## Photon Green function, spectra and linewidths of a cavity coupled to an inhomogeneous band

### 1. Premises and conventions

Amplitudes oscillate as $e^{-i\omega t}$. All frequencies are angular and are measured from the centre $\omega_0$ of the material band. The rates $\kappa$, $\gamma$ and $\Gamma$ denote full widths, so that a pole at $\omega_p-i\Gamma/2$ has width $\Gamma$.

1. One cavity mode $a$ of frequency $\omega_c$ couples to $N$ harmonic oscillators $b_j$ of frequencies $\epsilon_j$. The coupling has rotating-wave form and the same real strength $g$ for each oscillator. The collective coupling is $G=g\sqrt N$.
2. The $\epsilon_j$ are static and are drawn independently from a smooth, bounded density $\rho(\epsilon)$, normalised to one on the real axis.
3. The mirrors $\mu=L,R$ couple the mode to two continua $c_\mu(\nu)$ with frequency-independent rates $\kappa_\mu$. The continua extend over the whole real axis, and the total cavity width is $\kappa=\kappa_L+\kappa_R$.
4. Each oscillator amplitude is damped at a rate $\eta>0$. The limit $N\to\infty$ at fixed $G$ is taken first, and $\eta\to0^+$ afterwards.

With $[c_\mu(\nu),c^\dagger_{\mu'}(\nu')]=\delta_{\mu\mu'}\delta(\nu-\nu')$, the Hamiltonian apart from the damping $\eta$ is

$$
\frac H\hbar=\omega_c a^\dagger a+\sum_j\left[\epsilon_j b_j^\dagger b_j+g\,(a^\dagger b_j+b_j^\dagger a)\right]
+\sum_\mu\int d\nu\left[\nu\,c_\mu^\dagger c_\mu+i\sqrt{\frac{\kappa_\mu}{2\pi}}\,(c_\mu^\dagger a-a^\dagger c_\mu)\right].
$$

The Heisenberg equations are linear, so the mean amplitudes obey the same equations as the operators. From here on $a$, $b_j$ and $c_\mu$ denote these means.

### 2. Elimination of the mirror continua

The equation $\dot c_\mu=-i\nu c_\mu+\sqrt{\kappa_\mu/2\pi}\,a$, integrated from an early time $t_0$, gives

$$
c_\mu(\nu,t)=e^{-i\nu(t-t_0)}c_\mu(\nu,t_0)+\sqrt{\frac{\kappa_\mu}{2\pi}}\int_{t_0}^t e^{-i\nu(t-t')}a(t')\,dt'.
$$

Integration over $\nu$ turns the kernel into $2\pi\delta(t-t')$, of which half lies inside the time interval. The same step taken backwards from a late time reverses the sign of this term. Hence

$$
\frac1{\sqrt{2\pi}}\int c_\mu\,d\nu=a_\mu^{\rm in}+\tfrac12\sqrt{\kappa_\mu}\,a=a_\mu^{\rm out}-\tfrac12\sqrt{\kappa_\mu}\,a ,
$$

where $a_\mu^{\rm in}$ and $a_\mu^{\rm out}$ are the freely propagated early and late fields, whose squared moduli are photon fluxes. It follows that

$$
a_\mu^{\rm out}=a_\mu^{\rm in}+\sqrt{\kappa_\mu}\,a. \tag{1}
$$

Each continuum contributes $-\sqrt{\kappa_\mu/2\pi}\int c_\mu\,d\nu$ to $\dot a$. With the damping of premise 4, the remaining equations are

$$
i\dot a=\left(\omega_c-\frac{i\kappa}2\right)a+g\sum_jb_j-i\sum_\mu\sqrt{\kappa_\mu}\,a_\mu^{\rm in},
\qquad
i\dot b_j=(\epsilon_j-i\eta)\,b_j+g\,a. \tag{2}
$$

### 3. Green function and the large-$N$ limit

Without input, Eq. (2) makes $|a|^2+\sum_j|b_j|^2$ decrease at the rate $\kappa|a|^2+2\eta\sum_j|b_j|^2$, so transients die out. For a drive $a_L^{\rm in}=s\,e^{-i\omega t}$ with $a_R^{\rm in}=0$, the stationary solution of the second equation is

$$
b_j=\frac{g\,a}{\omega-\epsilon_j+i\eta}. \tag{3}
$$

Substitution in the first gives

$$
a=-i\sqrt{\kappa_L}\,D_N\,a_L^{\rm in},\qquad
D_N=\frac1{\omega-\omega_c+i\kappa/2-\Sigma_N},\qquad
\Sigma_N=\sum_j\frac{g^2}{\omega-\epsilon_j+i\eta}. \tag{4}
$$

The function $D_N$ is the causal response of the photon amplitude to a unit source in its own equation, that is, the retarded photon Green function. The sum $\Sigma_N$ is its self-energy.

By premise 2, $\Sigma_N$ is a sum of $N$ independent, identically distributed terms. Their variances add, and each is bounded by the mean squared modulus of the term:

$$
\left\langle\left|\Sigma_N-\langle\Sigma_N\rangle\right|^2\right\rangle
\le Ng^4\int\frac{\rho(\epsilon)\,d\epsilon}{(\omega-\epsilon)^2+\eta^2}
\le\frac{\pi\rho_{\max}G^4}{N\eta}.
$$

The bound vanishes as $N\to\infty$ at fixed $G$ and $\eta$, so $\Sigma_N$ converges in mean square to its average. Letting $\eta\to0^+$ then gives

$$
\boxed{D(\omega)=\frac1{\omega-\omega_c+i\kappa/2-\Sigma(\omega)},\qquad
\Sigma(\omega)=G^2\int\frac{\rho(\epsilon)\,d\epsilon}{\omega-\epsilon+i0}.} \tag{5}
$$

The Sokhotski–Plemelj formula, $1/(x+i0)=\mathcal P(1/x)-i\pi\delta(x)$, separates the self-energy into a shift and a loss rate:

$$
\Sigma=\Delta-\frac i2\Gamma_m,\qquad
\Delta(\omega)=G^2\,\mathcal P\!\!\int\frac{\rho(\epsilon)\,d\epsilon}{\omega-\epsilon},\qquad
\Gamma_m(\omega)=2\pi G^2\rho(\omega). \tag{6}
$$

The identity $1/(x+i\eta)=-i\int_0^\infty e^{i(x+i\eta)t}dt$ gives the equivalent form

$$
\Sigma(\omega)=-iG^2\int_0^\infty e^{i\omega t}\varphi(t)\,dt,\qquad
\varphi(t)=\int\rho(\epsilon)\,e^{-i\epsilon t}\,d\epsilon. \tag{7}
$$

### 4. Transmission, reflection and absorption

Equations (1) and (4) give the transmission amplitude $-i\sqrt{\kappa_L\kappa_R}\,D$ and the reflection amplitude $1-i\kappa_LD$. From Eq. (5), $\operatorname{Im}D=-(\kappa/2-\operatorname{Im}\Sigma)|D|^2$. The reflectance is therefore

$$
R=1+2\kappa_L\operatorname{Im}D+\kappa_L^2|D|^2
=1-\kappa_L\kappa_R|D|^2+2\kappa_L\operatorname{Im}\Sigma\,|D|^2 .
$$

The transmittance and the absorptance $A=1-R-T$ follow:

$$
\boxed{T=\kappa_L\kappa_R|D|^2,\qquad
A=-2\kappa_L\operatorname{Im}\Sigma\,|D|^2=\kappa_L\Gamma_m|D|^2.} \tag{8}
$$

By Eq. (3), the oscillators dissipate quanta at the rate $2\eta\sum_j|b_j|^2=-2\operatorname{Im}\Sigma_N\,|a|^2$. By Eq. (4) this tends to $A|s|^2$, so the flux missing from the two outputs is the flux taken up by the band.

The cavity is now tuned to the band centre, $\omega_c=0$.

### 5. Lorentzian band

For a Lorentzian of full width $\gamma$,

$$
\rho(\epsilon)=\frac{\gamma/2\pi}{\epsilon^2+\gamma^2/4},
$$

closing the contour in the lower half plane gives $\varphi(t)=e^{-\gamma t/2}$ for $t>0$. Equation (7) then yields $\Sigma=G^2/(\omega+i\gamma/2)$, which is also the self-energy of identical oscillators with damping $\eta=\gamma/2$. The Green function is

$$
D=\frac{\omega+i\gamma/2}{(\omega+i\kappa/2)(\omega+i\gamma/2)-G^2},
$$

and the roots of its quadratic denominator are

$$
\omega=\pm\sqrt{G^2-\frac{(\kappa-\gamma)^2}{16}}-\frac i4(\kappa+\gamma). \tag{9}
$$

For $G>|\kappa-\gamma|/4$ the square root is real, and both polaritons have the width

$$
\boxed{\Gamma_{\rm Lor}=\frac{\kappa+\gamma}2,} \tag{10}
$$

independent of $G$.

### 6. Gaussian band

For a Gaussian of standard deviation $\sigma$,

$$
\rho(\epsilon)=\frac{e^{-\epsilon^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad \varphi(t)=e^{-\sigma^2t^2/2}.
$$

Taking the real part of Eq. (7), expanding the sine and integrating term by term gives a confluent hypergeometric series:

$$
\Delta(\omega)=G^2\int_0^\infty\sin(\omega t)\,e^{-\sigma^2t^2/2}dt
=\frac{G^2\omega}{\sigma^2}\,{}_1F_1\!\left(1;\tfrac32;-\frac{\omega^2}{2\sigma^2}\right). \tag{11}
$$

Differentiation under the integral, followed by one integration by parts, gives

$$
\Delta'(\omega)=\frac{G^2-\omega\Delta(\omega)}{\sigma^2}. \tag{12}
$$

Repeated integration by parts in Eq. (11), with $\varphi(0)=1$, $\varphi''(0)=-\sigma^2$ and $\varphi^{(4)}(0)=3\sigma^4$, gives for $|\omega|\gg\sigma$

$$
\Delta(\omega)=\frac{G^2}{\omega}\left[1+\frac{\sigma^2}{\omega^2}+\frac{3\sigma^4}{\omega^4}+O\!\left(\frac{\sigma^6}{\omega^6}\right)\right]. \tag{13}
$$

**Splitting.** Let $\sigma\ll G$, and define the polariton frequencies $\pm\omega_p$ as the nonzero roots of $\operatorname{Re}D^{-1}=\omega-\Delta(\omega)$. They form a symmetric pair because $\Delta$ is odd. With $y=\omega_p^2/G^2$ and $\lambda=\sigma^2/G^2$, Eq. (13) turns the root condition into

$$
y=1+\frac\lambda y+\frac{3\lambda^2}{y^2}+O(\lambda^3).
$$

Inserting $y=1+y_1\lambda+y_2\lambda^2$ and comparing powers gives $y_1=1$ and $y_2=3-y_1=2$. Thus

$$
\omega_p^2=G^2+\sigma^2+\frac{2\sigma^4}{G^2}+O\!\left(\frac{\sigma^6}{G^4}\right), \tag{14}
$$

and the splitting is

$$
\boxed{2\omega_p=2\sqrt{G^2+\sigma^2}+O\!\left(\frac{\sigma^4}{G^3}\right).} \tag{15}
$$

Weak Gaussian disorder therefore raises the splitting above $2G$.

**Width.** Across a line of width $\Gamma$ at $\omega_p$, the density $\rho$ changes by a relative amount $\Gamma\omega_p/\sigma^2$, since $\rho'/\rho=-\omega/\sigma^2$. We add the premise

$$
\Gamma\omega_p/\sigma^2\ll1. \tag{16}
$$

By Eq. (13) the slope of $\omega-\Delta$ changes by a relative amount of order $\Gamma/\omega_p$, which is smaller still. To leading order we may thus hold $\Gamma_m$ at its value at $\omega_p$ and linearise $\omega-\Delta$:

$$
D\simeq\frac Z{\omega-\omega_p+i\Gamma/2},\qquad
Z=\frac1{1-\Delta'(\omega_p)},\qquad
\Gamma=Z\left[\kappa+2\pi G^2\rho(\omega_p)\right]. \tag{17}
$$

By Eq. (8), $T$ and $A$ are then Lorentzian lines of full width $\Gamma$ at half maximum. Equation (12), with $\Delta(\omega_p)=\omega_p$, and Eq. (14) give the weight

$$
Z=\frac{\sigma^2}{\sigma^2+\omega_p^2-G^2}=\frac12\left[1-\lambda+O(\lambda^2)\right]. \tag{18}
$$

The shift from $G$ to $\omega_p$ contributes a finite factor to the density, because Eq. (14) makes the exponent $\omega_p^2/2\sigma^2=G^2/2\sigma^2+\tfrac12+\lambda+O(\lambda^2)$. Hence $\rho(\omega_p)=e^{-1/2}\rho(G)\,[1-\lambda+O(\lambda^2)]$, and the width added by the band is

$$
\Gamma_{\rm inh}=2\pi ZG^2\rho(\omega_p)=\pi e^{-1/2}G^2\rho(G)\left[1-2\lambda+O(\lambda^2)\right]. \tag{19}
$$

With each contribution taken to leading order in $\lambda$,

$$
\boxed{\Gamma\simeq\frac\kappa2+\sqrt{\frac{\pi}{2e}}\;\frac{G^2}{\sigma}\,e^{-G^2/2\sigma^2}.} \tag{20}
$$

The added width is exponentially small in $G^2/\sigma^2$. Its difference from Eq. (10) comes from the tail of the density: for the Lorentzian, $\pi G^2\rho(G)$ tends to the constant $\gamma/2$ as $G\to\infty$.

If a small homogeneous width $\gamma_h=2\eta$ is retained, the self-energy is $\Sigma(\omega+i\eta)$. To first order in $\eta$, the imaginary part of $D^{-1}$ at $\omega_p$ gains $-\eta\Delta'(\omega_p)=\eta\,(1/Z-1)$. The width in Eq. (17) then gains $(1-Z)\gamma_h$, which tends to $\gamma_h/2$ as $\lambda\to0$ and carries no exponential factor.

**Spectra at the polariton.** At $\omega_p$ the Green function is $D=-2i/(\kappa+\Gamma_m)$, with $\Gamma_m=\Gamma_m(\omega_p)$. The spectra there are

$$
T=\frac{4\kappa_L\kappa_R}{(\kappa+\Gamma_m)^2},\qquad
A=\frac{4\kappa_L\Gamma_m}{(\kappa+\Gamma_m)^2},\qquad
R=\left(1-\frac{2\kappa_L}{\kappa+\Gamma_m}\right)^2. \tag{21}
$$

### 7. Illustration: a model O–H band

Consider a model of the O–H stretching band of water held in a porous oxide dielectric between two mirrors. Each O–H oscillator is given a static hydrogen-bond shift with a Gaussian distribution, and $\gamma_h=0$. Frequencies and rates are divided by $2\pi c$ and quoted as wavenumbers.

The assumed parameters are a band centre of 3400 cm⁻¹, a standard deviation $\sigma$ of 100 cm⁻¹, a collective coupling $G$ of 300 cm⁻¹, and mirror rates $\kappa_L$ of 5 cm⁻¹ and $\kappa_R$ of 5 cm⁻¹. All results below belong to this model. The bare band has a full width at half maximum $2\sqrt{2\ln2}\,\sigma$ of 235 cm⁻¹.

Solving $\omega_p=\Delta(\omega_p)$ with Eq. (11) places the polaritons at 3078 and 3722 cm⁻¹. The table compares the quantities evaluated at this root with their leading forms for small $\lambda$; here $\lambda$ is 0.111.

| Quantity | At the numerical root, Eqs. (17)–(19) | Leading forms, Eqs. (15), (18), (20) |
|---|---|---|
| Splitting (cm⁻¹) | 643 | 632 |
| Weight $Z$ | 0.425 | 1/2 |
| Cavity part of the width (cm⁻¹) | 4.25 | 5 |
| Added width (cm⁻¹) | 5.43 | 7.60 |
| Total width (cm⁻¹) | 9.68 | 12.6 |

The parameter in Eq. (16) is 0.31. The half-maximum points of $T$, found from Eqs. (5), (6), (8) and (11) without linearisation, lie 9.58 cm⁻¹ apart, within 3 percent of the width from Eq. (17). At $\omega_p$ the loss rate $\Gamma_m$ is 12.8 cm⁻¹, and Eq. (21) gives a transmittance of 0.193, an absorptance of 0.493 and a reflectance of 0.314.

A Lorentzian band with the same full width at half maximum, the same $G$ and the same cavity has, by Eqs. (9) and (10), a pole splitting of 589 cm⁻¹ and a polariton width of 123 cm⁻¹. Its polaritons are thus 12.7 times as broad as those of the Gaussian band.

The upper polariton of the Gaussian band stands out as a narrow line near $\omega_0+\omega_p$, above $\omega_0+G$, with a transmittance of about 0.19, whereas the Lorentzian band gives only a broad maximum that is far lower. The figure shows $T$ from Eqs. (5) and (8), without linearisation and on a logarithmic scale, around this polariton. Both bands have a full width at half maximum of 235 cm⁻¹, with $G$ fixed at 300 cm⁻¹ and $\kappa_L=\kappa_R$ at 5 cm⁻¹.

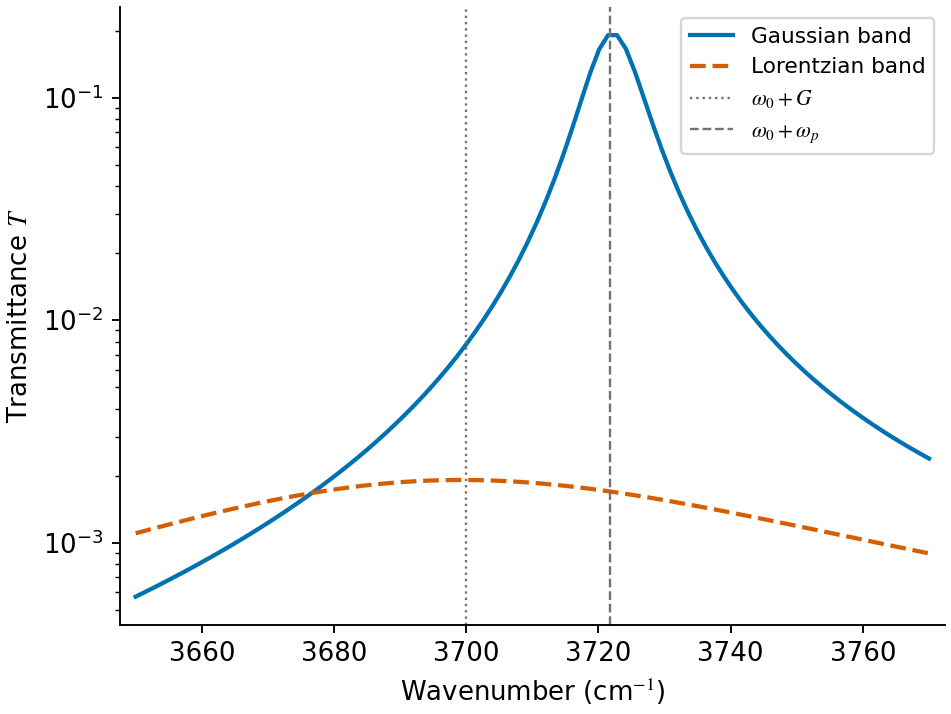

